\section*{Highest wafer temperature for a required etch anisotropy}

Without sidewall passivation, silicon in an SF$_6$ plasma loses material sideways wherever fluorine atoms react thermally with an exposed wall. Cooling the wafer slows this reaction. The derivation below finds the highest wafer temperature at which a required anisotropy is still met.

\subsection*{Premises and conventions}

Let $T$ be the absolute temperature of the silicon surface and $k$ the Boltzmann constant. All rates are lengths removed per unit time, measured along the normal of the etched surface. The model rests on four premises.

\begin{enumerate}
\item Fluorine atoms etch floor and walls at the same thermal rate
\begin{equation}
r(T)=B\,e^{-E_a/(kT)},\qquad B>0,\quad E_a>0 .
\label{eq:thermal}
\end{equation}
The prefactor $B$ and the activation energy $E_a$ do not depend on $T$.
\item Ions arrive vertically. They add a rate $R_i>0$ on the floor and nothing on the walls. The rate $R_i$ does not depend on $T$.
\item The two contributions on the floor add.
\item No film protects the walls, the mask does not recede, and all rates stay constant during the etch.
\end{enumerate}

The lateral and vertical rates are therefore
\begin{equation}
R_{\mathrm{lat}}=r(T),\qquad R_{\mathrm{vert}}=R_i+r(T).
\label{eq:rates}
\end{equation}
Here $R_i$ is the ion-driven part of the vertical rate, while $R_{\mathrm{vert}}$ is the total rate at which the floor descends.

The anisotropy at temperature $T$ is defined as
\begin{equation}
a(T)=1-\frac{R_{\mathrm{lat}}}{R_{\mathrm{vert}}} .
\label{eq:definition}
\end{equation}
The required value is called $A$, with $0<A<1$. The task is to find all temperatures $T>0$ for which $a(T)\ge A$.

\subsection*{From anisotropy to a permitted thermal rate}

Inserting (\ref{eq:rates}) into (\ref{eq:definition}) gives
\begin{equation}
a(T)=1-\frac{r(T)}{R_i+r(T)}=\frac{R_i}{R_i+r(T)} .
\label{eq:aniso}
\end{equation}
The requirement is thus
\begin{equation}
\frac{R_i}{R_i+r(T)}\ge A .
\end{equation}
The denominator is positive, so multiplying by it keeps the direction of the inequality:
\begin{equation}
R_i\ge A R_i+A\,r(T).
\end{equation}
Subtracting $AR_i$ and dividing by the positive number $A$ yields
\begin{equation}
r(T)\le \frac{1-A}{A}\,R_i .
\label{eq:budget}
\end{equation}
This is the budget for thermal etching. Each step can be reversed, so (\ref{eq:budget}) is equivalent to the original requirement.

\subsection*{From the permitted rate to a temperature}

With the thermal rate (\ref{eq:thermal}), the budget becomes
\begin{equation}
e^{-E_a/(kT)}\le\frac{(1-A)R_i}{AB} .
\end{equation}
Both sides are positive and the logarithm is an increasing function. Taking logarithms and then multiplying by $-1$, which reverses the inequality, gives
\begin{equation}
\frac{E_a}{kT}\ge \Lambda,\qquad
\Lambda=\ln\!\left[\frac{AB}{(1-A)R_i}\right].
\label{eq:lambda}
\end{equation}

The sign of $\Lambda$ decides what follows.

\paragraph{Positive logarithm.} If $\Lambda>0$, multiplication of (\ref{eq:lambda}) by the positive quantity $T/\Lambda$ leads to
\begin{equation}
T\le T_{\max}=\frac{E_a}{k\,\ln\!\left[\dfrac{AB}{(1-A)R_i}\right]} .
\label{eq:tmax}
\end{equation}
At $T=T_{\max}$ the anisotropy equals $A$.

\paragraph{Zero or negative logarithm.} If $\Lambda\le0$, the left side of (\ref{eq:lambda}) is positive and the right side is not. The requirement then holds at every finite positive temperature, and the model sets no upper limit.

The condition $\Lambda>0$ can be read as a condition on the required anisotropy. It means $AB>(1-A)R_i$, or
\begin{equation}
A>\frac{R_i}{R_i+B}.
\label{eq:condition}
\end{equation}
The right side is the limit of $a(T)$ as $T\to\infty$, because $r(T)\to B$ there. A temperature limit therefore exists when the required anisotropy exceeds this high-temperature value.

\subsection*{Using one measured anisotropy}

The limit can also be found without separate values of $B$ and $R_i$. Suppose that $a_0=a(T_0)$ is known at one temperature $T_0$, with the same plasma conditions. Equation (\ref{eq:aniso}) gives
\begin{equation}
\frac{r(T_0)}{R_i}=\frac{1-a_0}{a_0}.
\end{equation}
Since $B=r(T_0)\,e^{E_a/(kT_0)}$, it follows that
\begin{equation}
\frac{B}{R_i}=\frac{1-a_0}{a_0}\,e^{E_a/(kT_0)} .
\end{equation}
Inserting this ratio into $\Lambda$ and using $1/T_{\max}=k\Lambda/E_a$ gives
\begin{equation}
\frac{1}{T_{\max}}=\frac{1}{T_0}+\frac{k}{E_a}\,
\ln\!\left[\frac{A(1-a_0)}{(1-A)a_0}\right],
\label{eq:onepoint}
\end{equation}
provided the right side is positive. If $A>a_0$, the logarithm is positive and $T_{\max}<T_0$: the wafer has to be cooled.

\subsection*{Temperature margin and ion-driven alternative}

Differentiating (\ref{eq:thermal}) gives $dr/dT=rE_a/(kT^2)$. The derivative of (\ref{eq:aniso}) is then
\begin{equation}
\frac{da}{dT}=-\frac{R_i}{(R_i+r)^2}\,\frac{dr}{dT}
=-a(1-a)\frac{E_a}{kT^2}.
\label{eq:slope}
\end{equation}
It is negative, so the hottest part of the wafer has the lowest anisotropy. If local temperatures may lie up to $\delta$ above the set point $T_{\mathrm{set}}$, the requirement is met everywhere when
\begin{equation}
T_{\mathrm{set}}\le T_{\max}-\delta .
\label{eq:setpoint}
\end{equation}

If the temperature is fixed instead, (\ref{eq:budget}) can be solved for the ion-driven rate:
\begin{equation}
R_i\ge\frac{A}{1-A}\,B\,e^{-E_a/(kT)} .
\label{eq:ions}
\end{equation}
This states how fast the ion-driven component must be if the wafer is not cooled.

\subsection*{What the anisotropy means for undercut}

After time $t$, the floor has reached the depth $D=R_{\mathrm{vert}}t$. Just below the mask, the wall is exposed from the start and has receded by $u=R_{\mathrm{lat}}t$ on each side. Dividing the two lengths and using (\ref{eq:definition}) gives
\begin{equation}
u=(1-a)D .
\label{eq:undercut}
\end{equation}
A required anisotropy is thus equivalent to a maximum undercut per side at a given depth.

\subsection*{Numerical illustration: silicon in SF$_6$ plasma}

Consider a model silicon trench in an SF$_6$ plasma without sidewall passivation. The assumed kinetic parameters are $R_i=20$~nm/s, $B=400$~nm/s and $E_a=0.1$~eV. The required anisotropy is $A=0.9$ and the trench depth is $D=2000$~nm. The results belong to this model.

First, the argument of the logarithm in (\ref{eq:tmax}) is
\begin{equation}
\frac{AB}{(1-A)R_i}=180,\qquad \Lambda=5.19.
\end{equation}
The logarithm is positive, so an upper limit exists:
\begin{equation}
T_{\max}=\frac{E_a}{k\Lambda}=223.5\ \mathrm{K}
=-49.7\ {}^\circ\mathrm{C}.
\end{equation}

At this temperature the thermal rate is 2.22 nm/s and the total vertical rate is 22.2 nm/s. The trench takes 90 s to etch, and (\ref{eq:undercut}) gives an undercut of 200 nm per side.

For comparison, the same model at $T_0=300$~K has a thermal rate of 8.36 nm/s and an anisotropy of $a_0=0.705$. The undercut at the same depth would be 589 nm per side. Inserting $a_0$ and $T_0$ into (\ref{eq:onepoint}) returns $T_{\max}=223.5$~K, in agreement with the direct calculation. To meet the requirement at $T_0$ without cooling, (\ref{eq:ions}) calls for an ion-driven rate of at least 75.2 nm/s.

How cold must the wafer be for the model trench to reach the required anisotropy? The plot shows $a(T)$ with $R_i=20$~nm/s, $B=400$~nm/s and $E_a=0.1$~eV held fixed. The curve falls as the wafer warms and crosses the required value $A=0.9$ at $T_{\max}=223.5$~K, so only temperatures up to this crossing are permitted.

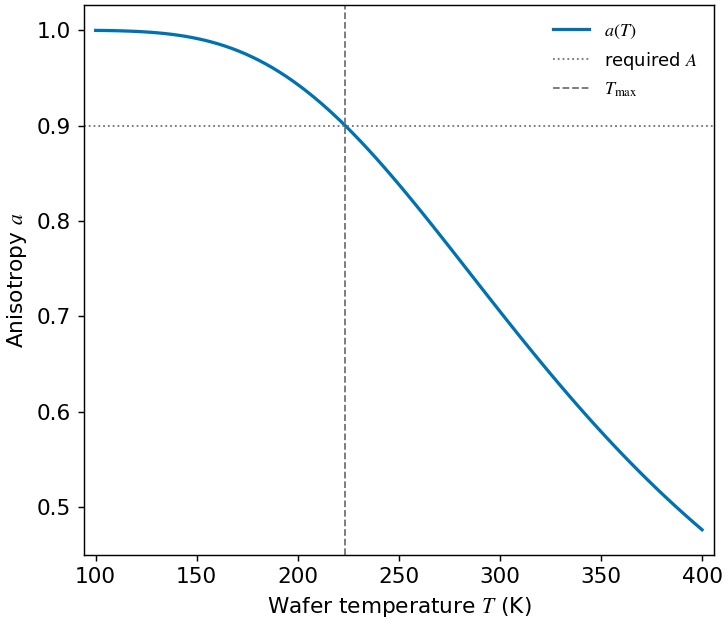

At the limit, (\ref{eq:slope}) gives an anisotropy loss of 0.0021 per kelvin of heating. If parts of the wafer may be up to 5 K hotter than the set point, (\ref{eq:setpoint}) places the highest set point at
\begin{equation}
T_{\mathrm{set}}=218.5\ \mathrm{K}
=-54.7\ {}^\circ\mathrm{C}.
\end{equation}